## Trap lifetime for the largest delayed charge

At time $t=0$ the interface beneath a transfer gate holds $N_t$ filled traps, one electron in each. The traps emit independently, with the same mean emission time $\tau_e$, and no emitted electron is recaptured. Electrons released between $t_1$ and $t_2$, with $0<t_1<t_2$, form the delayed charge. All charges below are expected numbers of electrons unless a fluctuation is named.

The emission time of one trap has the probability density $e^{-t/\tau_e}/\tau_e$. The probability that it emits inside the window is therefore

$$P=\int_{t_1}^{t_2}\frac{e^{-t/\tau_e}}{\tau_e}\,dt=e^{-t_1/\tau_e}-e^{-t_2/\tau_e},\qquad N=N_tP .$$

### Dimensional analysis and the maximum

Electron numbers are dimensionless, so time is the one dimension in the problem. Three times yield two independent ratios, and

$$\frac{N}{N_t}=P(u,r)=e^{-1/u}-e^{-r/u},\qquad u=\frac{\tau_e}{t_1},\quad r=\frac{t_2}{t_1}>1 .$$

Maximizing over $\tau_e$ removes $u$. The best lifetime must have the form $t_1g(r)$, and the largest fraction must depend on $r$ alone. To find both, use the emission rate $y=1/\tau_e$:

$$\frac{dP}{dy}=t_1e^{-t_1y}\left[r\,e^{-(t_2-t_1)y}-1\right].$$

The bracket falls steadily with $y$, from $r-1>0$ towards $-1$. It has one zero, where $P$ changes from rising to falling. This zero is the global maximum:

$$\boxed{\;\tau_e^*=\frac{t_2-t_1}{\ln(t_2/t_1)}\;}$$

At this lifetime $e^{-t_2/\tau_e^*}=e^{-t_1/\tau_e^*}/r$, and hence

$$P^*=\left(1-\frac1r\right)r^{-1/(r-1)}=(r-1)\,r^{-r/(r-1)} .$$

A symmetric form simplifies the limits. Let $t_g=\sqrt{t_1t_2}$ and $\lambda=\tfrac12\ln r$. Then $t_2-t_1=2t_g\sinh\lambda$, and

$$\tau_e^*=t_g\,\frac{\sinh\lambda}{\lambda},\qquad P^*=2\sinh\lambda\;e^{-\lambda\coth\lambda}.$$

Because $1<\sinh\lambda/\lambda<\cosh\lambda$ for $\lambda>0$, the best lifetime lies between the geometric mean $t_g$ and the arithmetic mean $(t_1+t_2)/2=t_g\cosh\lambda$.

### Fast and slow traps

**Fast traps, $\tau_e\ll t_2-t_1$.** Factoring out the survival probability at $t_1$ gives

$$P=e^{-t_1/\tau_e}\left[1-e^{-(t_2-t_1)/\tau_e}\right].$$

The leading form is $e^{-t_1/\tau_e}$, and its relative correction is exponentially small. If also $\tau_e\ll t_1$, most traps have emptied before the window opens.

**Slow traps, $\tau_e\gg t_2$.** Expanding both exponentials gives

$$P=\frac{t_2-t_1}{\tau_e}\left[1-\frac{t_1+t_2}{2\tau_e}+O\!\left(\frac{t_2^2}{\tau_e^2}\right)\right].$$

The leading form is the window length times the initial emission rate. The correction accounts for the decay of that rate up to the middle of the window.

Both leading forms are upper bounds on $P$: the first omits a subtraction, and the second replaces the density by its largest value, $1/\tau_e$. They meet when $e^{-t_1/\tau_e}=(t_2-t_1)/\tau_e$. With the principal Lambert function $W$, defined by $W(z)e^{W(z)}=z$, the crossover is

$$\tau_\times=\frac{t_1}{W\!\left(t_1/(t_2-t_1)\right)} .$$

For $r\gg1$, the expansion $1/W(z)=1/z+1-z/2+O(z^2)$ gives

$$\tau_\times=t_2-\frac{t_1^2}{2(t_2-t_1)}+O\!\left(\frac{t_1^3}{(t_2-t_1)^2}\right).$$

The crossover between the asymptotes thus approaches the end of the window. It is a different time from $\tau_e^*$, which is smaller than $t_2$ by a factor approaching $\ln r$.

### Moving the window at fixed lifetime

**Early opening, $t_1\ll\tau_e$.** At fixed $t_2$,

$$P=1-e^{-t_2/\tau_e}-\frac{t_1}{\tau_e}+O\!\left(\frac{t_1^2}{\tau_e^2}\right).$$

The linear term is the charge lost before the window opens. At $t_1=0$ the fraction approaches 1 as $\tau_e\to0$, and no positive lifetime attains the maximum. A nonzero opening time is what creates the optimum.

**Late opening.** At fixed length $t_2-t_1$, a delay of the whole window by $\delta t$ multiplies $P$ by $e^{-\delta t/\tau_e}$. The crossover from the early to the late regime is at $t_1=\tau_e$, where the survival factor is $1/e$.

**Short window, $t_2-t_1\ll\tau_e$.** With the midpoint $t_m=(t_1+t_2)/2$,

$$P=2e^{-t_m/\tau_e}\sinh\frac{t_2-t_1}{2\tau_e}
=\frac{t_2-t_1}{\tau_e}\,e^{-t_m/\tau_e}\left[1+\frac{(t_2-t_1)^2}{24\tau_e^2}+\cdots\right].$$

**Late closing, $t_2-t_1\gg\tau_e$.** The fraction saturates at $e^{-t_1/\tau_e}$, with the correction $-e^{-t_2/\tau_e}$. At fixed $t_1$, the initial linear rise $e^{-t_1/\tau_e}(t_2-t_1)/\tau_e$ meets this saturation value at $t_2-t_1=\tau_e$.

### Narrow and wide windows at the optimum

For $\lambda\ll1$, use $\sinh\lambda=\lambda(1+\lambda^2/6+\cdots)$ and $\lambda\coth\lambda=1+\lambda^2/3+\cdots$. Then

$$\tau_e^*=t_g\left(1+\frac{\lambda^2}{6}+\cdots\right),\qquad
P^*=\frac{2\lambda}{e}\left(1-\frac{\lambda^2}{6}+\cdots\right).$$

A narrow window selects a lifetime near its own delay, and the collected fraction is proportional to $\ln r$.

For $r\gg1$,

$$\tau_e^*=\frac{t_2}{\ln r}\left(1-\frac1r\right),\qquad
P^*=1-\frac{1+\ln r}{r}+O\!\left(\frac{\ln^2r}{r^2}\right).$$

The two losses have distinct origins. Emission before $t_1$ costs about $(\ln r)/r$, while emission after $t_2$ costs about $1/r$. The leading fractions $(\ln r)/e$ and $1$ meet at $\ln r=e$, or $r=e^e=$ 15.2. This defines the crossover from a narrow to a wide window.

The logarithmic sensitivities of the optimum to the window edges are

$$\frac{\partial\ln\tau_e^*}{\partial\ln t_1}=\frac1{\ln r}-\frac1{r-1},\qquad
\frac{\partial\ln\tau_e^*}{\partial\ln t_2}=\frac r{r-1}-\frac1{\ln r}.$$

They sum to 1, as dimensional analysis requires. For a narrow window they are $\tfrac12\mp\tfrac1{12}\ln r$ to first order, so the edges have nearly equal weight. For a wide window they tend to 0 and 1, and the closing time sets the scale.

### Sharpness of the selection

Let $\eta=\ln(\tau_e/\tau_e^*)$. At the maximum the first derivative vanishes, and $d^2P/d\eta^2=y^2\,d^2P/dy^2$. Using $t_2e^{-t_2y}=t_1e^{-t_1y}$ there,

$$\frac{d^2P}{dy^2}=-t_1(t_2-t_1)e^{-t_1y}=-t_1t_2P^* .$$

Therefore

$$\frac P{P^*}=1-\frac12\left(\frac{t_g}{\tau_e^*}\right)^2\eta^2+O(\eta^3).$$

The coefficient of $\eta^2$ tends to $-\tfrac12$ for a narrow window. Narrowing the window further reduces the signal but does not sharpen the lifetime selection beyond this limit. Widening it flattens the peak, because $t_g/\tau_e^*=\lambda/\sinh\lambda$ falls.

### Number of traps and spread of energies

The mean is linear in $N_t$ at every size, because each trap has the same emission probability $P$, whatever $N_t$ is. Because the traps also emit independently, the released number is binomial, with relative standard deviation $\sqrt{(1-P)/(N_tP)}$. This equals 1 at $N_t=(1-P)/P$: fluctuations exceed the mean below this number and are smaller than the mean above it.

Now let the filled traps have a uniform density $D$ per area and energy over a gate area $A$. A trap at depth $E$ below the conduction-band edge has $\tau_e=\nu^{-1}e^{E/k_BT}$, with a constant prefactor $\nu$. Since $dE=k_BT\,d\ln\tau_e$, integration over all $\ln\tau_e$ gives

$$N_D=DAk_BT\int_0^\infty\frac{e^{-t_1y}-e^{-t_2y}}{y}\,dy=DAk_BT\,\ln\frac{t_2}{t_1},$$

by Frullani's integral. If the distribution ends at a longest lifetime $\tau_{\max}$, the bound $P<(t_2-t_1)/\tau_e$ shows that less than $(t_2-t_1)/\tau_{\max}$ is missing from the logarithm. If it starts at $\tau_{\min}$, the bound $P<e^{-t_1/\tau_e}$ limits the missing part to less than $(\tau_{\min}/t_1)e^{-t_1/\tau_{\min}}$.

The ratio $\ln r/P^*$ is the effective width of the response in $\ln\tau_e$. It tends to $e$ for a narrow window, so such a window still draws on an energy interval of effective width $e\,k_BT$. For a wide window it approaches $\ln r$.

### Numbers for a transfer gate

The window runs from 1 to 10 µs, so $r=$ 10. This lies below the crossover ratio $e^e$. The charge is largest for

$$\tau_e^*=\frac{t_2-t_1}{\ln(t_2/t_1)},$$

which equals 3.91 µs. The corresponding fraction is $P^*=$ 0.697. The limiting forms compare as follows.

| Quantity | Full expression | Narrow window, two terms | Wide window |
|---|---:|---:|---:|
| $\tau_e^*$ (µs) | 3.91 | 3.86 | 4.34 (leading term) |
| $P^*$ | 0.697 | 0.660 | 0.670 (two terms) |

The response to traps of other lifetimes follows from the same window. Each full value lies below both asymptotes.

| $\tau_e/t_1$ | $P$ | Fast form $e^{-t_1/\tau_e}$ | Slow form $(t_2-t_1)/\tau_e$ |
|---:|---:|---:|---:|
| 0.300 | 0.0357 | 0.0357 | 30 |
| 1 | 0.368 | 0.368 | 9 |
| 3 | 0.681 | 0.717 | 3 |
| 10 | 0.537 | 0.905 | 0.900 |
| 100 | 0.0852 | 0.990 | 0.0900 |

The asymptotes meet at $\tau_\times=$ 9.95 µs, above the best lifetime. Half of the maximum is reached at 0.949 and 19.7 µs. The sensitivities of $\ln\tau_e^*$ to $\ln t_1$ and $\ln t_2$ are 0.323 and 0.677.

The full curve peaks at a shorter lifetime than the one at which its two asymptotes cross. It follows the fast form on the left and the slow form on the right, and stays below both around the maximum. The fraction $P$ is plotted against $\tau_e/t_1$ for a fixed window ratio $r=$ 10, with the best lifetime marked.

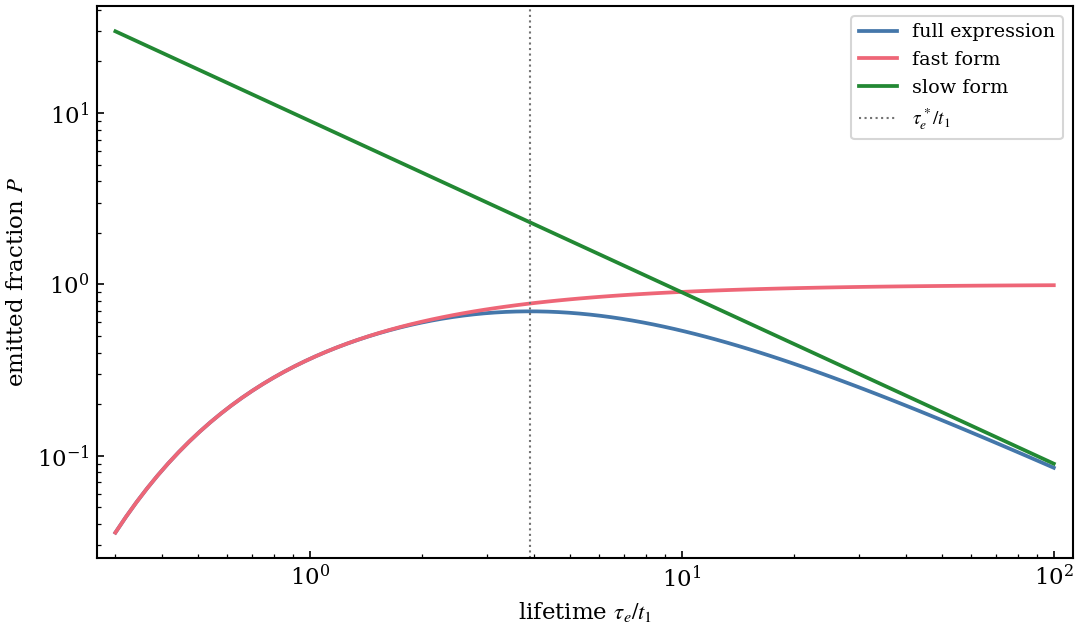

For an assumed population of 20 filled traps, all with lifetime $\tau_e^*$, the mean delayed charge is 13.9 electrons and its standard deviation is 2.06 electrons.

For the distributed model, assume a temperature of 300 K, a prefactor $\nu$ of 10¹¹ s⁻¹, a filled-trap density of 10¹⁰ cm⁻² eV⁻¹ and a gate of 1000 nm by 500 nm. The lifetime $\tau_e^*$ then belongs to the depth $k_BT\ln(\nu\tau_e^*)=$ 0.333 eV. The effective energy width is 85.4 meV, and the window collects $N_D=$ 2.98 electrons on average. These charges and energies are results of the model with its assumed parameters.